A pulsed pump heats a metal film on a substrate; a lock-in detects the reflected probe. The signal sums responses at the frequencies $10+80k$ MHz over all integers $k$, each weighted by $H$, the complex film temperature rise per absorbed flux. The dots mark the terms with $|k|\leq5$. The model uses round parameters and one-dimensional diffusion.

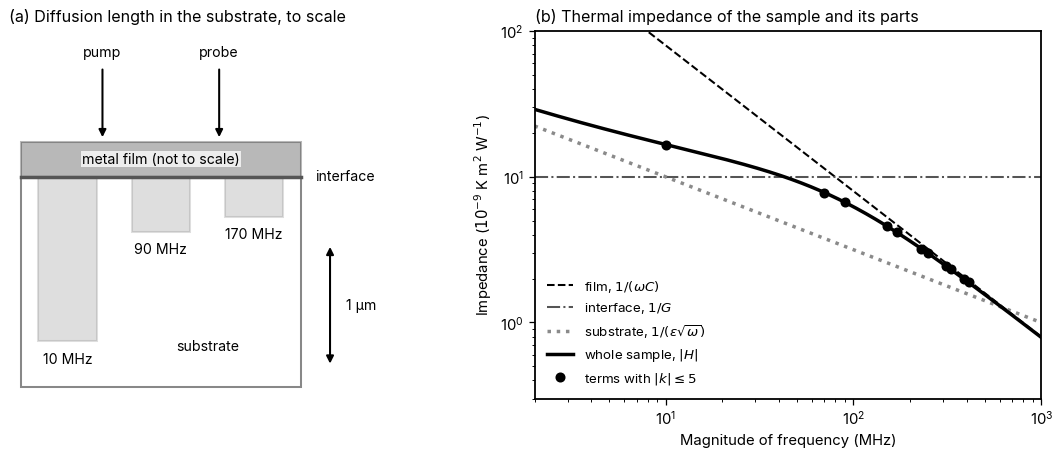

**Exercise.** Consider two simplifications:

- **A:** the substrate surface stays at fixed temperature.
- **B:** no heat leaves the film.

Find the relative complex error $|H_{A,B}/H-1|$ of each at the leftmost and rightmost dots in panel (b). Which simplification is usable, and where?

**Solution.** The impedances are $Z_f=1/(i\omega C)$ for the film, $Z_i=1/G$ for the interface and $Z_s=1/(\varepsilon\sqrt{i\omega})$ for the substrate, where $\omega$ is angular frequency, $C$ areal heat capacity, $G$ interface conductance and $\varepsilon$ effusivity. Heat leaves through $Z=Z_i+Z_s$, in parallel with $Z_f$. Hence

$$\left|\frac{H_A}{H}-1\right|=\frac{|H_A||Z_s|}{Z_i|Z|},\qquad \left|\frac{H_B}{H}-1\right|=\frac{|Z_f|}{|Z|},$$

with $1/H_A=1/Z_f+1/Z_i$ and $H_B=Z_f$.

*Leftmost dot.* Directly below it, two of the component curves cross, so $|Z_s|=Z_i$. The substrate's phase is $-45^\circ$, giving $|Z|=|1+e^{-i\pi/4}|\,Z_i=1.85\,Z_i$. The dashed line is about eight times higher than the crossing, so $|H_A|\approx Z_i$. The errors are $1/1.85=0.54$ for A and $8/1.85=4.3$ for B. Neither is usable.

*Rightmost dot.* In axis units, $|Z_f|\approx2$, $|Z_s|\approx1.6$ and $Z_i=10$. Then $|Z|\approx11.2$ and $|H_A|\approx1.96$. A errs by $1.96\times1.6/(10\times11.2)=0.03$, B by $2/11.2=0.18$.

So A works at the high-frequency end. There the substrate's impedance is comparable to the film's, but it sits in series with a much larger interface resistance.

B is six times worse, although the solid and dashed curves nearly touch. Since $Z_f/Z$ is almost purely imaginary, the heat leak changes $|H|$ by only about 3% but turns its phase by about $10^\circ$. Where the magnitude shows little but the film, the phase still carries the interface.